# Superoperator resolvent and spectral moments

**Problem.** For interacting fermions in a stationary state: (a) write the one-particle Green's function as the resolvent of a superoperator; (b) expand it in spectral moments; (c) evaluate the moments of order 0, 1 and 2; (d) deduce the self-energy at large energy; (e) apply the result to the Hubbard and Anderson models; (f) check it numerically on an Anderson model of a Ce impurity.

## Premises and conventions

**P1.** We set $\hbar=1$. There is a finite number of orthonormal spin-orbitals, with $\{a_p,a_q^\dagger\}=\delta_{pq}$ and $\{a_p,a_q\}=0$. Fock space then has finite dimension, and every sum over states is finite.

**P2.** The Hamiltonian is Hermitian and independent of time:

$$H=\sum_{pq}h_{pq}\,a_p^\dagger a_q+\frac14\sum_{urst}v_{ur,st}\,a_u^\dagger a_r^\dagger a_t a_s .\tag{1}$$

The interaction elements are antisymmetrised, $v_{ur,st}=\langle ur|st\rangle-\langle ur|ts\rangle$, so that $v_{ur,st}=-v_{ru,st}=-v_{ur,ts}$.

**P3.** Averages are $\langle X\rangle=\mathrm{Tr}\,\rho X$, and the state is stationary, $[\rho,H]=0$. Hence $\rho$ and $H$ have common eigenstates $|\lambda\rangle$, with energies $E_\lambda$ and probabilities $w_\lambda\ge0$ that sum to 1. A single eigenstate and a thermal ensemble both meet this premise.

**P4.** With $a_p(t)=e^{iHt}a_pe^{-iHt}$, the retarded Green's function at complex energy $E$ is

$$G_{pq}(E)=-i\int_0^\infty dt\,e^{iEt}\,\langle\{a_p(t),a_q^\dagger\}\rangle,\qquad \mathrm{Im}\,E>0 .\tag{2}$$

## (a) The resolvent

**Step 1. The superoperator.** A superoperator is a linear map on the space of operators. Define

$$LX=[X,H].$$

Acting on the operator $|\lambda\rangle\langle\mu|$, it gives

$$L\,|\lambda\rangle\langle\mu|=(E_\mu-E_\lambda)\,|\lambda\rangle\langle\mu| .\tag{3}$$

These operators form a basis of the operator space. Thus $L$ is diagonalisable with real eigenvalues, and $(E-L)^{-1}$ exists for every non-real $E$. In the Heisenberg picture each basis operator acquires the factor $e^{-i(E_\mu-E_\lambda)t}$. By linearity,

$$a_p(t)=e^{-iLt}a_p ,$$

which solves the equation of motion $i\,da_p/dt=La_p$.

**Step 2. The time integral.** For real $\omega$ and $\mathrm{Im}\,E>0$ the following integrand vanishes at the upper limit, so

$$-i\int_0^\infty dt\,e^{i(E-\omega)t}=\frac1{E-\omega}.$$

Apply this to each eigenvalue of $L$ in (2). The result is

$$\boxed{G_{pq}(E)=\langle\{(E-L)^{-1}a_p,\;a_q^\dagger\}\rangle}\tag{4}$$

**Step 3. A product in which $L$ is Hermitian.** Define

$$(Y|X)=\langle\{X,Y^\dagger\}\rangle .$$

This product is linear in $X$ and antilinear in $Y$, and $(Y|X)^*=(X|Y)$. It is positive semidefinite, because $(X|X)=\langle XX^\dagger\rangle+\langle X^\dagger X\rangle\ge0$.

By P3 and the cyclic property of the trace, $\langle[O,H]\rangle=0$ for any operator $O$. Choose $O=\{X,Y^\dagger\}$ and use the product rule for commutators:

$$0=\langle\{[X,H],Y^\dagger\}\rangle+\langle\{X,[Y^\dagger,H]\}\rangle .$$

Since $[Y^\dagger,H]=-(LY)^\dagger$, this states that

$$(Y|LX)=(LY|X).\tag{5}$$

In this notation (4) reads $G_{pq}=(a_q|(E-L)^{-1}a_p)$.

## (b) Spectral moments

**Step 4. Poles and weights.** Insert the expansion $a_p=\sum_{\lambda\mu}\langle\lambda|a_p|\mu\rangle\,|\lambda\rangle\langle\mu|$ into (4). Use (3) together with

$$\langle\{|\lambda\rangle\langle\mu|,a_q^\dagger\}\rangle=(w_\lambda+w_\mu)\langle\mu|a_q^\dagger|\lambda\rangle .$$

With $\nu$ labelling the pair $(\lambda,\mu)$, the matrix $G$ takes the Lehmann form

$$G(E)=\sum_\nu\frac{Z_\nu}{E-\omega_\nu},\tag{6}$$

$$\omega_\nu=E_\mu-E_\lambda,\qquad (Z_\nu)_{pq}=(w_\lambda+w_\mu)\langle\lambda|a_p|\mu\rangle\langle\lambda|a_q|\mu\rangle^* .$$

Each $Z_\nu$ is a non-negative multiple of the outer product of a vector with itself, so it is Hermitian and positive semidefinite. Equation (6) continues $G$ to all complex $E$ apart from the poles, and it shows that $G(E)^\dagger=G(E^*)$.

**Step 5. The moment series.** The spectral function and its moments are defined by

$$A(\omega)=\sum_\nu Z_\nu\,\delta(\omega-\omega_\nu),\qquad M_n=\int d\omega\,\omega^nA(\omega)=\sum_\nu\omega_\nu^{\,n}Z_\nu .$$

Every $M_n$ is Hermitian. Repeating Step 4 with $L^n$ in place of $(E-L)^{-1}$ produces the same sum $\sum_\nu\omega_\nu^{\,n}Z_\nu$, so the moments are averages of nested commutators.

Let $\Omega$ be the largest $|\omega_\nu|$ for which $Z_\nu\neq0$. For $|E|>\Omega$ the geometric series $1/(E-\omega_\nu)=\sum_n\omega_\nu^{\,n}/E^{n+1}$ converges for every contributing pole. The sum over $\nu$ is finite, so the two sums may be interchanged:

$$\boxed{G(E)=\sum_{n=0}^\infty\frac{M_n}{E^{n+1}},\qquad (M_n)_{pq}=\langle\{L^na_p,a_q^\dagger\}\rangle,\qquad |E|>\Omega}\tag{7}$$

Each moment is therefore an equal-time average in the state $\rho$.

## (c) The first three moments

**Step 6. Order 0.** The anticommutation rule of P1 gives

$$\boxed{(M_0)_{pq}=(a_q|a_p)=\delta_{pq}}\tag{8}$$

Each diagonal element $A_{pp}(\omega)$ is thus a probability distribution, being non-negative with unit integral.

**Step 7. The first commutator.** The anticommutation rules give

$$[a_p,a_u^\dagger a_q]=\delta_{pu}a_q,\qquad [a_p,a_u^\dagger a_r^\dagger a_ta_s]=(\delta_{pu}a_r^\dagger-\delta_{pr}a_u^\dagger)\,a_ta_s .$$

In the interaction term of (1), the two Kronecker deltas contribute equally because $v$ is antisymmetric in its first pair of indices. Hence

$$La_p=\sum_qh_{pq}a_q+J_p,\qquad J_p=\frac12\sum_{rst}v_{pr,st}\,a_r^\dagger a_ta_s .\tag{9}$$

**Step 8. Order 1.** Moving $a_q^\dagger$ through the three operators gives

$$\{a_r^\dagger a_ta_s,a_q^\dagger\}=\delta_{sq}\,a_r^\dagger a_t-\delta_{tq}\,a_r^\dagger a_s .$$

The two terms again contribute equally, now by antisymmetry in the second pair, so $\{J_p,a_q^\dagger\}=\sum_{rs}v_{pr,qs}\,a_r^\dagger a_s$. Introduce the one-particle density matrix $\gamma_{sr}=\langle a_r^\dagger a_s\rangle$. Then

$$\boxed{M_1=F=h+\Sigma^\infty,\qquad \Sigma^\infty_{pq}=\sum_{rs}v_{pr,qs}\,\gamma_{sr}}\tag{10}$$

The two parts of $v$ give the Hartree and exchange terms, so $F$ is the Fock matrix. No average has been factorised: $\gamma$ is the density matrix of the interacting state $\rho$.

**Step 9. Order 2.** Split $La_p$ into a combination of annihilation operators and a remainder $b_p$:

$$La_p=\sum_rF_{pr}a_r+b_p,\qquad b_p=J_p-\sum_r\Sigma^\infty_{pr}a_r .\tag{11}$$

By (8) and (10), $(a_q|b_p)=F_{pq}-F_{pq}=0$, so the remainder is orthogonal to every $a_q$. By (5), $(M_2)_{pq}=(La_q|La_p)$. On inserting (11) the cross terms vanish, and since $F$ is Hermitian,

$$\boxed{M_2=F^2+C,\qquad C_{pq}=(b_q|b_p)}\tag{12}$$

For any vector $y$ we have $y^\dagger Cy=(B|B)\ge0$, where $B=\sum_py_p^*b_p$. The matrix $C$ is therefore positive semidefinite. The function $(E-F)^{-1}$ has moments $F^n$. It reproduces $M_0$ and $M_1$, and it falls short of $M_2$ by $C$.

## (d) The self-energy

**Step 10. Definition.** For a non-zero vector $y$, equation (6) gives

$$\mathrm{Im}\,(y^\dagger Gy)=-\mathrm{Im}\,E\,\sum_\nu\frac{y^\dagger Z_\nu y}{|E-\omega_\nu|^2}.$$

The sum is positive, because its numerators are non-negative and add up to $y^\dagger y$ by (8). Hence $G$ is invertible for non-real $E$, and Dyson's equation defines the self-energy:

$$G^{-1}(E)=E-h-\Sigma(E).\tag{13}$$

**Step 11. Inversion of the series.** Write (7) as $G=E^{-1}(1+Y)$, with $Y=F/E+M_2/E^2+O(E^{-3})$. For sufficiently large $|E|$ the norm of $Y$ is below 1, and $(1+Y)^{-1}=1-Y+Y^2-\dots$ converges. Collecting powers,

$$G^{-1}=E-F-\frac{M_2-F^2}{E}+O(E^{-2}).$$

Comparison with (13), using (10) and (12), gives

$$\boxed{\Sigma(E)=\Sigma^\infty+\frac CE+O(E^{-2})}\tag{14}$$

Equations (4) to (14) rest on P1–P4 and hold for any strength of the interaction.

## (e) Local interactions

**P5.** Let $p=(i,\alpha)$, with a site index $i$ and a flavour index $\alpha=1,\dots,g$ for spin or spin-orbital states. With $n_{i\alpha}=a_{i\alpha}^\dagger a_{i\alpha}$, take

$$H=\sum_{ij\alpha}h_{ij}\,a_{i\alpha}^\dagger a_{j\alpha}+\sum_i\frac{U_i}2\sum_{\alpha\ne\beta}n_{i\alpha}n_{i\beta}.\tag{15}$$

This Hamiltonian conserves the number of electrons of each flavour, and we assume that $\rho$ commutes with these numbers too. An operator that changes one of them then has zero average. Consequently $G$, $M_n$ and $\Sigma$ are diagonal in flavour.

**Step 12. The two coefficients.** Define the number of electrons of the other flavours on site $i$,

$$m_{i\alpha}=\sum_{\beta\ne\alpha}n_{i\beta}.$$

The flavour $\alpha$ occurs in either position of the double sum in (15), which cancels the factor 1/2. With $[a_{i\alpha},n_{i\alpha}]=a_{i\alpha}$ we obtain

$$J_{i\alpha}=U_i\,m_{i\alpha}\,a_{i\alpha}.$$

The operator $m_{i\alpha}$ commutes with $a_{j\alpha}$ and $a_{j\alpha}^\dagger$ on every site $j$, so it can be taken out of the anticommutators. First, $\{J_{i\alpha},a_{j\alpha}^\dagger\}=\delta_{ij}U_i\,m_{i\alpha}$, which gives

$$\Sigma^\infty_{ij,\alpha}=\delta_{ij}\,U_i\langle m_{i\alpha}\rangle .$$

The remainder in (11) is then $b_{i\alpha}=U_i\,\delta m_{i\alpha}\,a_{i\alpha}$, with $\delta m=m-\langle m\rangle$. Second,

$$\{b_{i\alpha},b_{j\alpha}^\dagger\}=U_iU_j\,\delta m_{i\alpha}\,\delta m_{j\alpha}\,\{a_{i\alpha},a_{j\alpha}^\dagger\}=\delta_{ij}\,U_i^2(\delta m_{i\alpha})^2 .$$

With $\mathrm{Var}\,m=\langle m^2\rangle-\langle m\rangle^2$, equation (14) becomes

$$\Sigma_{ij,\alpha}(E)=\delta_{ij}\left[U_i\langle m_{i\alpha}\rangle+\frac{U_i^2\,\mathrm{Var}\,m_{i\alpha}}{E}\right]+O(E^{-2}).\tag{16}$$

Both coefficients are diagonal in the site index, whatever the hopping matrix $h_{ij}$.

**Step 13. The Hubbard model.** Set $g=2$, $\alpha=\sigma$ and $U_i=U$. Then $m_{i\sigma}=n_{i,-\sigma}$, an operator equal to its own square. Writing $\bar n_{-\sigma}=\langle n_{i,-\sigma}\rangle$, its variance is $\bar n_{-\sigma}(1-\bar n_{-\sigma})$, and

$$\boxed{\Sigma_{ii,\sigma}(E)=U\bar n_{-\sigma}+\frac{U^2\,\bar n_{-\sigma}(1-\bar n_{-\sigma})}{E}+O(E^{-2})}\tag{17}$$

As a check, take isolated sites, $h_{ij}=\varepsilon\,\delta_{ij}$. The operators $(1-n_{-\sigma})a_\sigma$ and $n_{-\sigma}a_\sigma$ are then eigenoperators of $L$ with eigenvalues $\varepsilon$ and $\varepsilon+U$. They add up to $a_\sigma$, so (4) gives

$$G_\sigma=\frac{1-\bar n_{-\sigma}}{E-\varepsilon}+\frac{\bar n_{-\sigma}}{E-\varepsilon-U}.$$

Solving (13) for the self-energy yields

$$\Sigma_\sigma=U\bar n_{-\sigma}+\frac{U^2\,\bar n_{-\sigma}(1-\bar n_{-\sigma})}{E-\varepsilon-U(1-\bar n_{-\sigma})},$$

whose expansion at large $E$ is (17).

**Step 14. The Anderson model.** Let one site $f$ have energy $\varepsilon_f$ and interaction $U$. Let the other sites $k$ be non-interacting bath levels of energy $\varepsilon_k$, coupled to $f$ by real elements $h_{fk}=V_k$ and not coupled to one another. The flavour index is suppressed from here on where it is not needed.

Insert the identity $E(E-L)^{-1}=1+(E-L)^{-1}L$ into (4) and use (9):

$$(E-h)G=1+K,\qquad K_{pq}=(a_q|(E-L)^{-1}J_p).$$

Comparison with (13) shows that $\Sigma=KG^{-1}$. Since $J_k=0$, the bath rows of $\Sigma$ vanish. The relation $\Sigma(E)^\dagger=\Sigma(E^*)$, inherited from $G$, makes the bath columns vanish as well. One element, $\Sigma_f$, remains.

The bath rows of (13) now give $G_{kf}=V_kG_{ff}/(E-\varepsilon_k)$. Substituting this into the $f$ row,

$$\frac1{G_{ff}(E)}=E-\varepsilon_f-\sum_k\frac{V_k^2}{E-\varepsilon_k}-\Sigma_f(E).\tag{18}$$

By (16), the coefficients of $\Sigma_f$ are $\Sigma_f^\infty=U\langle m\rangle$ and $C_f=U^2\,\mathrm{Var}\,m$. Since $(F^2)_{ff}=F_{ff}^2+\sum_kV_k^2$, the moments of the $f$ spectrum are

$$(M_1)_{ff}=\varepsilon_f+\Sigma_f^\infty,\qquad (M_2)_{ff}=(\varepsilon_f+\Sigma_f^\infty)^2+\sum_kV_k^2+C_f .\tag{19}$$

**Step 15. Equivalent flavours.** Let $N_f=\sum_\alpha n_{f\alpha}$, so that $m=N_f-n_{f\alpha}$. Assume that $\langle n_{f\alpha}\rangle$ and $\langle n_{f\alpha}N_f\rangle$ do not depend on $\alpha$. Summing over $\alpha$ shows that they equal $x=\langle N_f\rangle/g$ and $\langle N_f^2\rangle/g$, respectively. Therefore

$$\langle m\rangle=(g-1)x,\qquad \langle m^2\rangle=\Big(1-\frac2g\Big)\langle N_f^2\rangle+x .$$

Insert $\langle N_f^2\rangle=\mathrm{Var}\,N_f+g^2x^2$ and use $g(g-2)-(g-1)^2=-1$:

$$\Sigma_f^\infty=U(g-1)x,\qquad C_f=U^2\left[x(1-x)+\Big(1-\frac2g\Big)\mathrm{Var}\,N_f\right].\tag{20}$$

For $g=2$ these are the coefficients of (17). For $g>2$ the fluctuation of the total $f$ charge adds a further term.

## (f) Numerical illustration: a model Ce impurity

**Step 16. The model.** Represent the Ce 4f shell by an assumed degenerate $j=5/2$ multiplet, so that $g$ = 6. Each flavour, with impurity operator $f_\alpha$, couples to one bath orbital $c_\alpha$, whose energy is taken as zero. The assumed parameters are $\varepsilon_f$ = −2 eV, $U$ = 6 eV and $V$ = 0.3 eV. All results below belong to this model. Equation (15) becomes

$$H=\varepsilon_fN_f+\frac U2N_f(N_f-1)+V\sum_\alpha(f_\alpha^\dagger c_\alpha+c_\alpha^\dagger f_\alpha).$$

**Step 17. Reduction to small matrices.** Suppose that $\kappa$ flavours hold one electron each, $s$ flavours hold two, and the rest are empty. Hopping gives zero on an empty or doubly occupied flavour. Order the creation operators by flavour; the pair $f_\alpha^\dagger c_\alpha$ then passes the other flavours without a change of sign.

Let $|l\rangle_\kappa$ be the normalised equal-amplitude sum of the $\binom\kappa l$ configurations in which $l$ of the $\kappa$ single electrons occupy $f$ orbitals. Acting on it, $\sum_\alpha f_\alpha^\dagger c_\alpha$ produces each configuration of $|l+1\rangle_\kappa$ a total of $l+1$ times. The matrix element is therefore $l+1$ times the square root of $\binom{\kappa}{l+1}/\binom\kappa l=(\kappa-l)/(l+1)$. The reverse hopping acts in the same way, so these states span an invariant subspace. On it $H$ is a real symmetric tridiagonal matrix $T(\kappa,s)$, with $l=0,\dots,\kappa$:

$$T_{ll}=\varepsilon_f(l+s)+\frac U2(l+s)(l+s-1),\qquad T_{l,l+1}=V\sqrt{(l+1)(\kappa-l)} .$$

Take for $\rho$ the pure state $|\Psi\rangle=\sum_l\psi_l|l\rangle_g$, where $\psi$ is the lowest eigenvector of $T(g,0)$. It is an eigenstate of $H$ with one electron per flavour, and it treats all flavours alike. It thus meets P3, P5 and the assumption of Step 15.

**Step 18. Coefficients from the state.** Diagonalisation gives the energy $E_0$ = −2.429 eV. The probabilities $\psi_l^2$ of the configurations $f^0$, $f^1$ and $f^2$ are 0.0803, 0.878 and 0.0417. Summing over all $l$ gives $\langle N_f\rangle$ = 0.9618 and $\mathrm{Var}\,N_f$ = 0.1214, so that $x$ = 0.1603. Equation (20) then yields

- $\Sigma_f^\infty$ = 4.809 eV,
- $C_f$ = 7.760 eV².

**Step 19. Poles and weights.** Separate the first flavour from the others. It occupies its $f$ orbital in a fraction $l/g$ of the configurations, so

$$|l\rangle_g=\sqrt{\frac lg}\;f_1^\dagger|l-1\rangle_{g-1}+\sqrt{\frac{g-l}g}\;c_1^\dagger|l\rangle_{g-1}.$$

Hence $f_1|\Psi\rangle$ lies in the space of $T(g-1,0)$, and $f_1^\dagger|\Psi\rangle$ lies in the space of $T(g-1,1)$. Their components, for $l=0,\dots,g-1$, are

$$u_l^-=\sqrt{\frac{l+1}g}\;\psi_{l+1},\qquad u_l^+=\sqrt{\frac{g-l}g}\;\psi_l .$$

Let $E_r^-$ and $E_r^+$ be the eigenvalues of these two matrices, with normalised eigenvectors $\phi_r^\mp$. By (6), $G_{ff}$ has six removal poles at $E_0-E_r^-$, with weights $(\phi_r^-\cdot u^-)^2$, and six addition poles at $E_r^+-E_0$, with weights $(\phi_r^+\cdot u^+)^2$. The three lowest final states of each kind give the following poles.

| Process | Dominant final configuration | Pole (eV) | Weight |
|---|---|---|---|
| removal | $f^2$ | -4.532 | 1.22 × 10⁻⁴ |
| removal | $f^0$ | -2.603 | 0.113 |
| removal | $f^1$ | -0.071 | 0.0467 |
| addition | $f^1$ | 0.318 | 0.177 |
| addition | $f^2$ | 4.468 | 0.654 |
| addition | $f^3$ | 14.450 | 0.00908 |

The other six poles together carry the weight 6.8 × 10⁻⁶.

**Step 20. Comparison.** The sums over all twelve poles agree with the commutator results (8) and (19), which were evaluated from $|\Psi\rangle$ without any final state.

| Moment | Sum over poles | From commutators |
|---|---|---|
| $M_0$ | 1.00000 | 1 |
| $M_1$ (eV) | 2.80886 | 2.80886 |
| $M_2$ (eV²) | 15.73935 | 15.73935 |

No pole lies farther from zero than 80.4 eV, so the series (7) converges beyond that energy. Inserting the pole sum (6) into (18) gives the self-energy at real energies in this range.

| $E$ (eV) | $\Sigma_f(E)$ (eV) | $E\,[\Sigma_f(E)-\Sigma_f^\infty]$ (eV²) |
|---|---|---|
| 100 | 4.889 | 7.966 |
| 1000 | 4.817 | 7.778 |
| 10000 | 4.810 | 7.761 |

The second column approaches $\Sigma_f^\infty$ = 4.809 eV and the third approaches $C_f$ = 7.760 eV², as (14) requires.

The energy can also be varied along the imaginary axis, $E=i\eta$, where there are no poles and (14) predicts $\mathrm{Re}\,\Sigma_f\to\Sigma_f^\infty$ and $-\mathrm{Im}\,\Sigma_f\to C_f/\eta$. The figure compares these two limits with the full self-energy from (6) and (18), for $g$ = 6, $\varepsilon_f$ = −2 eV, $U$ = 6 eV and $V$ = 0.3 eV. Both parts lie below their limiting forms at a few eV and merge with them once $\eta$ is large compared with $U$.

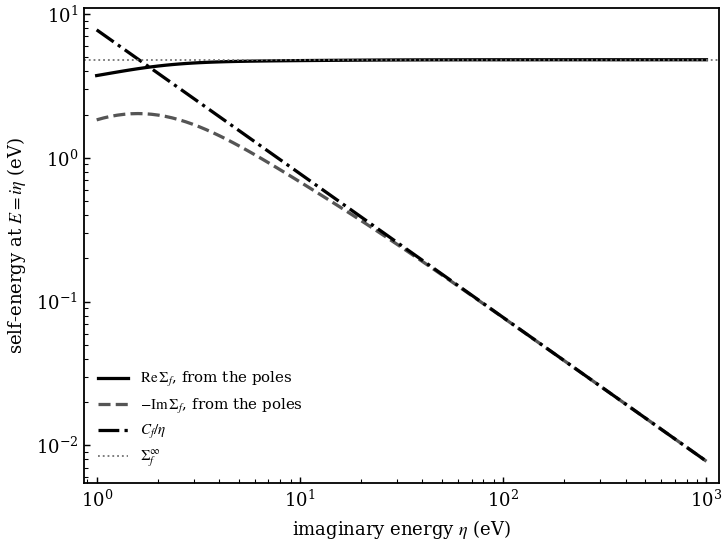

The $f$ spectrum of the model thus has its centroid at the Fock energy, 2.81 eV, which lies between the $f^1$ and $f^2$ addition poles. By (19) its standard deviation is $\sqrt{V^2+C_f}$ = 2.80 eV, whereas the $f$ spectrum of $(E-F)^{-1}$ has the same centroid and the standard deviation $V$ = 0.3 eV.